Method of moments of the coupled-cluster equations

1. Premises and conventions

A truncated coupled-cluster (CC) calculation solves the projections of the similarity-transformed Schrödinger equation on determinants of low excitation rank and leaves the other projections unsolved. The values of these projections are called moments. Weighted with the components of a left eigenvector of the transformed Hamiltonian, normalised to unit overlap with the reference determinant, they sum to the difference between its eigenvalue and the CC energy. The relation follows from four premises.

P1. N electrons occupy a finite set of orthonormal spin orbitals. The Hamiltonian H is Hermitian, conserves the electron number and contains at most two-electron operators. The state |Ψ⟩ satisfies H|Ψ⟩ = E|Ψ⟩ in the space of all N-electron determinants, so E is an eigenvalue of full configuration interaction (full CI) in this basis.

P2. One determinant |0⟩ is chosen as the reference. Its spin orbitals are called occupied and the rest virtual. It need not be a Hartree–Fock determinant or a closed shell.

P3. The cluster operator T contains excitations of ranks 1 to m, with m ≤ N, and its amplitudes solve the CC equations (6) below.

P4. The CC state |Ψ_CC⟩ = e^T|0⟩ is not orthogonal to |Ψ⟩.

Let c† and c be the creation and annihilation operators of the spin orbitals. An excitation operator X_I of rank k is a product of k factors c†_v c_i, with k different virtual labels v and k different occupied labels i. The index I stands for the two sets of labels, each set being counted once. The determinants |Φ_I⟩ = X_I|0⟩ and the reference form an orthonormal basis:

    1 = |0⟩⟨0| + Σ_I |Φ_I⟩⟨Φ_I|.    (1)

The operators c†_v and c_i all anticommute with one another, because no orbital is both occupied and virtual. Three rules follow.

• Excitation operators commute, since each contains an even number of anticommuting factors.

• The product of excitation operators of ranks j and k is zero if they share a label. Otherwise it is, up to a sign, an excitation operator of rank j + k.

• A product of total rank above N vanishes, since some occupied label must then occur twice.

A linear combination of excitation operators that all have rank k is said to have pure rank k. An empty sum is zero.

2. The exponential sorted by rank

The cluster operator is

    T = T₁ + T₂ + … + T_m,    T_k = Σ_(I of rank k) t_I X_I.    (2)

By the third rule T^(N+1) = 0, so the series for e^T is finite and has the inverse e^(−T). By the first rule e^T is the product of the exponentials of the separate T_k. Expand each of them and collect the terms of equal rank with the second rule:

    e^T = Σ_(j=0..N) C_j,

    C_j = Σ T₁^(n₁) T₂^(n₂) … T_m^(n_m) / (n₁! n₂! … n_m!).    (3)

The last sum runs over the non-negative integers with n₁ + 2n₂ + … + m n_m = j. The operator C_j has pure rank j and is called the j-body part of e^T. For CC with singles and doubles (CCSD, m = 2) the first five are

    C₀ = 1,
    C₁ = T₁,
    C₂ = T₂ + T₁²/2,
    C₃ = T₁T₂ + T₁³/6,
    C₄ = T₂²/2 + T₁²T₂/2 + T₁⁴/24.

Thus |Ψ_CC⟩ has components above rank m, but their coefficients are fixed by the amplitudes of ranks up to m. Since C₀ = 1 and every other C_j excites, ⟨0|Ψ_CC⟩ = 1.

3. The moments

Define the similarity-transformed Hamiltonian and the CC energy by

    H̄ = e^(−T) H e^T,    E_CC = ⟨0|H̄|0⟩.    (4)

The moment belonging to the determinant |Φ_I⟩ is the number

    μ_I = ⟨Φ_I|H̄|0⟩.    (5)

The CC equations require

    μ_I = 0 for every I of rank 1 to m.    (6)

There is one equation for each amplitude. Once a solution has been chosen, the moments of rank above m are definite numbers, and no freedom is left to make them vanish.

Collect the moments of rank k into an operator of pure rank k:

    M_k = Σ_(I of rank k) μ_I X_I.    (7)

Applying the completeness relation (1) to the vector H̄|0⟩ gives H̄|0⟩ = E_CC|0⟩ + Σ_I μ_I|Φ_I⟩. The sum is M₁|0⟩ + … + M_N|0⟩, and (6) removes its first m terms. Therefore

    (H̄ − E_CC)|0⟩ = Σ_(k=m+1..N) M_k|0⟩.    (8)

4. Where the moments end

The two-electron form of H limits the rank of the moments, whatever the number of electrons. Call c†_v and c_i quasiparticle creators, and call their adjoints c_v and c†_i quasiparticle annihilators. Each annihilator gives zero on |0⟩. With the anticommutation relations, H can be written as a sum of strings in which γ creators stand to the left of d annihilators. By P1, γ + d ≤ 4. A term of T_j consists of 2j creators.

Form the commutator of such a string with a term of T_j by moving the 2j creators to the left through the string. One resulting term is the product in the opposite order. Its sign is positive because 2j is even, so it cancels in the commutator. In each remaining term at least one annihilator of the string, together with one creator of T_j, has been replaced by their anticommutator, which is a number. This replacement is called a contraction.

Each commutator therefore removes at least one annihilator, and a string without annihilators commutes with T. Since d ≤ 4, the Baker–Campbell–Hausdorff expansion of H̄ stops after four commutators:

    H̄ = H + [H,T] + (1/2)[[H,T],T] + (1/6)[[[H,T],T],T] + (1/24)[[[[H,T],T],T],T].    (9)

Now count the creators in a term of H̄|0⟩ that comes from ℓ nested commutators. Each commutator uses at least one annihilator, so ℓ ≤ d. The ℓ cluster operators supply at most 2mℓ creators. The term gives zero on |0⟩ unless all d annihilators have been contracted, and these contractions use up d creators. A surviving term of rank k has 2k creators left, so

    2k ≤ γ + 2mℓ − d ≤ (4 − d) + 2md − d = 4 + 2d(m − 1).

With d ≤ 4 and m ≥ 1 this gives k ≤ 4m − 2. Together with the third rule of section 1,

    M_k = 0 for k > k_max,    k_max = min(N, 4m − 2).    (10)

For CCSD the moments end at k = 6, and the operators left in (8) are M₃, M₄, M₅ and M₆. To reach rank 6 the count requires γ = 0, d = ℓ = 4 and four factors T₂, so

    M₆|0⟩ = (1/24)[[[[H,T₂],T₂],T₂],T₂]|0⟩.

5. The energy identity

Step 1: undo the similarity transformation. Multiply (8) from the left by e^T. By (4), e^T H̄ = H e^T, and hence

    (H − E_CC)|Ψ_CC⟩ = e^T Σ_(k=m+1..N) M_k|0⟩.    (11)

The left side is the residual of the Schrödinger equation for the CC state and the CC energy.

Step 2: sort the residual by rank. Insert (3) for e^T. The product C_j M_k has pure rank n = j + k and vanishes for n > N. Replace the summation index j by n. At fixed n the condition j ≥ 0 becomes k ≤ n, and k ≥ m + 1 implies n ≥ m + 1:

    (H − E_CC)|Ψ_CC⟩ = Σ_(n=m+1..N) Σ_(k=m+1..n) C_(n−k) M_k|0⟩.    (12)

The inner sum is the component of the residual of rank n. The residual thus has no component of rank 0 to m. The converse holds as well: e^(−T) does not lower the rank, so a residual without these components gives a vector (H̄ − E_CC)|0⟩ without them. The energy formula in (4) and the CC equations (6) are therefore equivalent to the vanishing of the residual in ranks 0 to m.

Step 3: project on the eigenstate. Since H is Hermitian, ⟨Ψ|H = E⟨Ψ|. Multiplying (12) by ⟨Ψ| gives

    (E − E_CC)⟨Ψ|e^T|0⟩ = Σ_(n=m+1..N) Σ_(k=m+1..n) ⟨Ψ|C_(n−k) M_k|0⟩.    (13)

Step 4: divide by the overlap, which P4 allows. The result is the identity of the method of moments:

    E − E_CC = Σ_(n=m+1..N) Σ_(k=m+1..n) ⟨Ψ|C_(n−k) M_k|0⟩ / ⟨Ψ|e^T|0⟩.    (14)

The normalisation and phase of |Ψ⟩ cancel in the ratio. No expansion in a small parameter was made, and |Ψ⟩ was not required to be the ground state. Equation (14) therefore holds for open shells, for stretched bonds and for excited states, provided that P1 to P4 hold. If the overlap is zero, (13) says that the numerator is zero too, and E is not determined.

By (10) the inner sum can be stopped at min(n, k_max). For CCSD the operators that stand between ⟨Ψ| and |0⟩ in the numerator are

    n = 3:   M₃
    n = 4:   M₄ + C₁M₃
    n = 5:   M₅ + C₁M₄ + C₂M₃
    n ≥ 6:   C_(n−6)M₆ + C_(n−5)M₅ + C_(n−4)M₄ + C_(n−3)M₃

The sum over k ends at 6, but the sum over n runs up to N, because the factors C_j carry the moments into higher ranks.

If all moments above rank m vanish, (11) shows that |Ψ_CC⟩ is itself an eigenstate with eigenvalue E_CC. This is the case for m = N, where the sum in (11) is empty.

6. Consequences

(a) Form with a left eigenvector

The factors C_j and the denominator can be absorbed into the bra. Define

    ⟨L| = ⟨Ψ|e^T / ⟨Ψ|e^T|0⟩.

Then ⟨L|0⟩ = 1. Also ⟨Ψ|e^T H̄ = ⟨Ψ|H e^T = E⟨Ψ|e^T, so ⟨L| is a left eigenvector of H̄ with eigenvalue E. Multiplying (8) by ⟨L| and using (7) and (10) gives

    E − E_CC = Σ_(k=m+1..k_max) Σ_(I of rank k) ⟨L|Φ_I⟩ μ_I.    (15)

For CCSD the energy difference is thus a sum over the components of ⟨L| of ranks 3 to 6, each multiplied by its moment.

(b) Correction from a trial state

Equation (14) contains the eigenstate. To obtain a correction without knowing it, replace |Ψ⟩ by a trial state |χ⟩ with ⟨χ|Ψ_CC⟩ ≠ 0:

    δ[χ] = Σ_(n=m+1..N) Σ_(k=m+1..n) ⟨χ|C_(n−k) M_k|0⟩ / ⟨χ|Ψ_CC⟩.    (16)

The amplitudes and moments are those of the finished CC calculation, so no further CC equations have to be solved. By (12) the numerator equals ⟨χ|(H − E_CC)|Ψ_CC⟩, which gives

    E_CC + δ[χ] = ⟨χ|H|Ψ_CC⟩ / ⟨χ|Ψ_CC⟩.    (17)

Two cases can be read off. A trial state confined to ranks 0 to m gives δ = 0, because the residual has no component there. A state from CI with singles and doubles therefore cannot correct CCSD. The choice |χ⟩ = |Ψ_CC⟩ turns (17) into the expectation value of H, which by the variational principle is an upper bound to the lowest eigenvalue.

For the error of a general trial state, subtract E from (17). The operator H − E gives zero on |Ψ⟩ and on ⟨Ψ|, so the eigenstate can be subtracted from both the bra and the ket:

    E_CC + δ[χ] − E = ⟨χ − Ψ|(H − E)|Ψ_CC − Ψ⟩ / ⟨χ|Ψ_CC⟩.    (18)

The numerator is linear in the error of the trial state and in the error of the CC state, and it vanishes when either does. Reversing a sufficiently small deviation χ − Ψ reverses the numerator and leaves the sign of a real denominator unchanged. The corrected energy can therefore lie on either side of E.

(c) Non-interacting fragments

Take ν identical fragments f on disjoint sets of spin orbitals, with H = Σ_f H_f and a product reference. Let T_f solve the CC equations of fragment f, with energy E_f. For T = Σ_f T_f the operator H̄ is the sum of the fragment operators e^(−T_f) H_f e^(T_f). Hence T solves (6) for the whole system, and E_CC = νE_f.

Let Y_f be the same linear combination of excitation operators on each fragment, and define

    α = ⟨0|Y_f† (H_f − E_f) e^(T_f)|0⟩,    σ = ⟨0|Y_f† e^(T_f)|0⟩.

Since ⟨0|(H_f − E_f) e^(T_f)|0⟩ = 0, one fragment with the trial state (1 + Y_f)|0⟩ has δ = α/(1 + σ). For the product of these trial states, the numerator of (16) is να(1 + σ)^(ν−1) and the denominator is (1 + σ)^ν. For the trial state that is linear in the Y_f, each fragment adds α to the numerator and σ to the denominator. Thus

    |χ⟩ = ∏_f (1 + Y_f)|0⟩   gives   δ = να/(1 + σ),

    |χ⟩ = (1 + Σ_f Y_f)|0⟩   gives   δ = να/(1 + νσ).    (19)

The product form makes the correction additive. With the linear form and σ ≠ 0 the correction tends to the constant α/σ for large ν, so the correction per fragment tends to zero. The additivity of E_CC carries over to the corrected energy or is lost according to the form of the trial state.

7. Illustration: the beryllium atom with four correlated electrons

For N = 4 and m = 2, equation (14) reads

    E − E_CC = [⟨Ψ|M₃|0⟩ + ⟨Ψ|(M₄ + T₁M₃)|0⟩] / ⟨Ψ|e^T|0⟩.    (20)

(a) Orbitals

We use atomic units, with energies in hartree (E_h), and the nonrelativistic Hamiltonian of four electrons around a fixed point nucleus of charge Z = 4. The model basis consists of a 1s orbital a, a 2s orbital b and three real 2p orbitals. Each orbital is f(r)/r times a normalised real spherical harmonic. The radial functions are built from two normalised Slater functions,

    u₁ = 2 ζ₁^(3/2) r exp(−ζ₁r),    u₂ = (2/√3) ζ₂^(5/2) r² exp(−ζ₂r),

    f_a = u₁,    f_b = (u₂ − S u₁)/√(1 − S²),    f_p = u₂.

The exponents ζ₁ = 3.7 and ζ₂ = 1.0 are assumed parameters, and all the numbers below belong to this model. The overlap is S = ∫ u₁u₂ dr = 0.2021. The reference is 1s²2s², so the rank of a determinant equals its number of 2p electrons.

(b) States

The reference has the symmetry ¹S and even parity, and H conserves both. States with one or three 2p electrons have odd parity. With two 2p electrons, the p pair must have zero orbital angular momentum, which makes it a singlet, and the s pair must then be one of three singlets. The configuration 2p⁴ has one ¹S term. The symmetry sector of the reference therefore contains five states.

Define the singlet pair creators

    A† = c†_(a↑) c†_(a↓),    B† = c†_(b↑) c†_(b↓),
    D† = (c†_(a↑) c†_(b↓) + c†_(b↑) c†_(a↓))/√2,
    P† = (1/√3) Σ_(w=x,y,z) c†_(w↑) c†_(w↓),

where w labels the 2p orbitals. With |vac⟩ the state without electrons, the five normalised states are

    |0⟩ = A†B†|vac⟩            1s²2s², rank 0
    |1⟩ = A†P†|vac⟩            1s²2p², rank 2
    |2⟩ = D†P†|vac⟩            1s2s2p², rank 2
    |3⟩ = B†P†|vac⟩            2s²2p², rank 2
    |4⟩ = (√3/2)(P†)²|vac⟩     2p⁴, rank 4

The last factor follows because (P†)²|vac⟩ is a sum of three determinants, each with coefficient 2/3. The anticommutation relations also give A|0⟩ = B†|vac⟩, B|0⟩ = A†|vac⟩ and D|0⟩ = −D†|vac⟩.

(c) Hamiltonian

For orbitals of angular momentum l the one-electron integrals are

    h_ij = ∫ [f_i′ f_j′/2 + (l(l+1)/(2r²) − Z/r) f_i f_j] dr,

with primes denoting derivatives. The radial two-electron integrals are

    R^λ(ij,st) = ∫∫ f_i(r₁) f_j(r₁) (r_<^λ / r_>^(λ+1)) f_s(r₂) f_t(r₂) dr₁ dr₂,

where r_< and r_> are the smaller and the larger of the two radii. For s orbitals write (ij|st) = R⁰(ij,st). For i and j equal to a or b, define

    K_ij = R¹(ip,jp)/3,    g_ij = h_ij + 2R⁰(ij,pp) − K_ij,
    ε = 2h_pp + R⁰(pp,pp) + (2/5)R²(pp,pp).

Here K_ij is an s–p exchange integral, g_ij is the one-electron operator of an s electron in the field of the ¹S pair 2p², and ε is the energy of that pair. The part of H that moves two electrons from s to p orbitals is √3 P†(K_aa A + √2 K_ab D + K_bb B). This operator gives the elements between different ranks, and the Slater–Condon rules give the rest. The matrix is real and symmetric, with these elements in E_h:

    H₀₀ = 2h_aa + 2h_bb + (aa|aa) + (bb|bb) + 4(aa|bb) − 2(ab|ab) = -14.553963
    H₁₁ = ε + 2g_aa + (aa|aa) = -14.193121
    H₂₂ = ε + g_aa + g_bb + (aa|bb) + (ab|ab) = -9.998856
    H₃₃ = ε + 2g_bb + (bb|bb) = -4.185713
    H₄₄ = 4h_pp + 6R⁰(pp,pp) = -3.820312
    H₀₁ = √3 K_bb = 0.134945
    H₀₂ = −√6 K_ab = -0.032089
    H₀₃ = √3 K_aa = 0.016163
    H₁₂ = √2 [g_ab + (aa|ab)] = -0.109700
    H₁₃ = (ab|ab) = 0.025905
    H₂₃ = √2 [g_ab + (ab|bb)] = 0.151023
    H₁₄ = 2K_aa = 0.018663
    H₂₄ = 2√2 K_ab = 0.037053
    H₃₄ = 2K_bb = 0.155821

The element H₀₄ is zero because a two-electron operator cannot move four electrons.

(d) CCSD solution and its moment

We take the solution for which T has the symmetry of the reference. Then H̄|0⟩ stays among the five states, and the CC equations for all other singles and doubles hold by symmetry. The sector contains no state of rank 1 or 3, so T₁ = 0 and M₃ = 0. The cluster operator is

    T = T₂ = P†(t₁B − t₂D + t₃A).

The relations of section 7(b) give (t₁B − t₂D + t₃A)²|0⟩ = (2t₁t₃ − t₂²)|vac⟩. Multiplying by (P†)²/2 gives the component of rank 4, so

    |Ψ_CC⟩ = |0⟩ + t₁|1⟩ + t₂|2⟩ + t₃|3⟩ + q|4⟩,    q = (2t₁t₃ − t₂²)/√3.    (21)

By Step 2 of section 5, the CCSD equations say that the residual vanishes on |0⟩ to |3⟩. With j and s running from 1 to 3,

    E_CC = H₀₀ + Σ_j H_0j t_j,

    H_0j + Σ_s H_js t_s + H_j4 q = E_CC t_j.    (22)

Newton's method, started from zero amplitudes, gives

    t₁ = −0.33281,    t₂ = −9.3975 × 10⁻⁴,    t₃ = −7.1469 × 10⁻⁴,
    q = 2.7415 × 10⁻⁴,    E_CC = -14.59885547 E_h.

One moment remains, defined by M₄|0⟩ = μ|4⟩. By (12) it equals the component of the residual on |4⟩:

    μ = Σ_j H_j4 t_j + (H₄₄ − E_CC) q = −0.0034027 E_h.    (23)

(e) Comparison with full CI

Write the eigenstate as |Ψ⟩ = |0⟩ + y₁|1⟩ + y₂|2⟩ + y₃|3⟩ + y₄|4⟩. Equation (20) reduces to

    E − E_CC = y₄ μ / (1 + y₁t₁ + y₂t₂ + y₃t₃ + y₄q).    (24)

The lowest eigenvalue of the 5 × 5 matrix and its eigenvector are

    E = -14.59885727 E_h,
    y₁ = −0.33283,    y₂ = −9.4246 × 10⁻⁴,    y₃ = −7.1935 × 10⁻⁴,    y₄ = 5.8994 × 10⁻⁴.

The numerator of (24) is −2.0074 × 10⁻⁶ E_h and the denominator is 1.1108. The two sides of the identity are then

    from the moment:             −1.8072 × 10⁻⁶ E_h,
    from the two energies:       −1.8072 × 10⁻⁶ E_h.

They agree, and the full CI energy of the model lies below its CCSD energy. Replacing the denominator by 1 would overstate the size of the difference by 11.1 percent. Most of this comes from y₁t₁ = 0.111, the term of the excitation 2s² → 2p².

The number ν of non-interacting atoms of this model is varied in the plot, which shows the two corrections (19) when (1 + Y_f)|0⟩ is the lowest full CI state of one atom, so that α = y₄μ = −2.0074 × 10⁻⁶ E_h and σ = 0.1108. The product trial state gives ν times the one-atom difference E − E_CC, which is the exact result. The linear trial state agrees with it at ν = 1, but its denominator 1 + νσ grows with ν, and its correction levels off towards α/σ = −1.81 × 10⁻⁵ E_h.

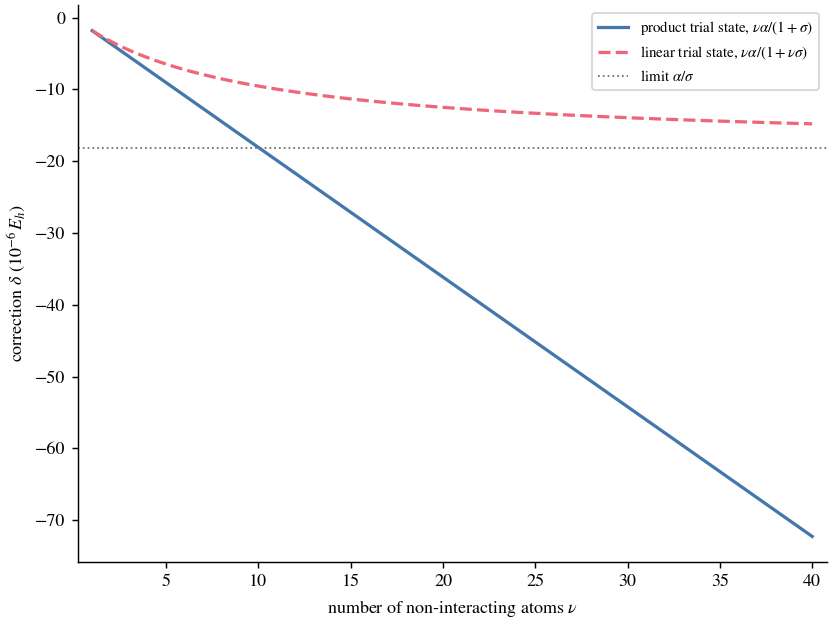

The same moment also gives the second eigenvalue of the sector. For that eigenstate y₄ = −0.005580, and the denominator is 4.245 × 10⁻⁵. Equation (24) then gives 0.44733 E_h, and diagonalisation places the eigenvalue 0.44733 E_h above E_CC.

(f) Corrections without the eigenstate

Take trial states |χ⟩ = |0⟩ + t₁|1⟩ + t₂|2⟩ + t₃|3⟩ + η|4⟩, which keep the CCSD doubles and leave the coefficient η free. Equation (16) becomes

    δ = η μ / (1 + t₁² + t₂² + t₃² + ηq).    (25)

The choice η = 0 gives no correction. The choice η = q makes the trial state equal to |Ψ_CC⟩ and gives δ = −8.398 × 10⁻⁷ E_h, which is 46.5 percent of E − E_CC for the lowest state. The corrected energy is then an expectation value and lies above E.

A third choice solves the last row of the eigenvalue equation, with the CCSD amplitudes and energy in place of the unknown ones: Σ_j H_j4 t_j + (H₄₄ − E_CC)η = 0. By (23) this is

    η = q − μ/(H₄₄ − E_CC) = 5.8984 × 10⁻⁴.

It gives δ = −1.8069 × 10⁻⁶ E_h. Built from the CCSD solution and the matrix elements of H, this correction recovers 99.98 percent of the difference between full CI and CCSD in the model.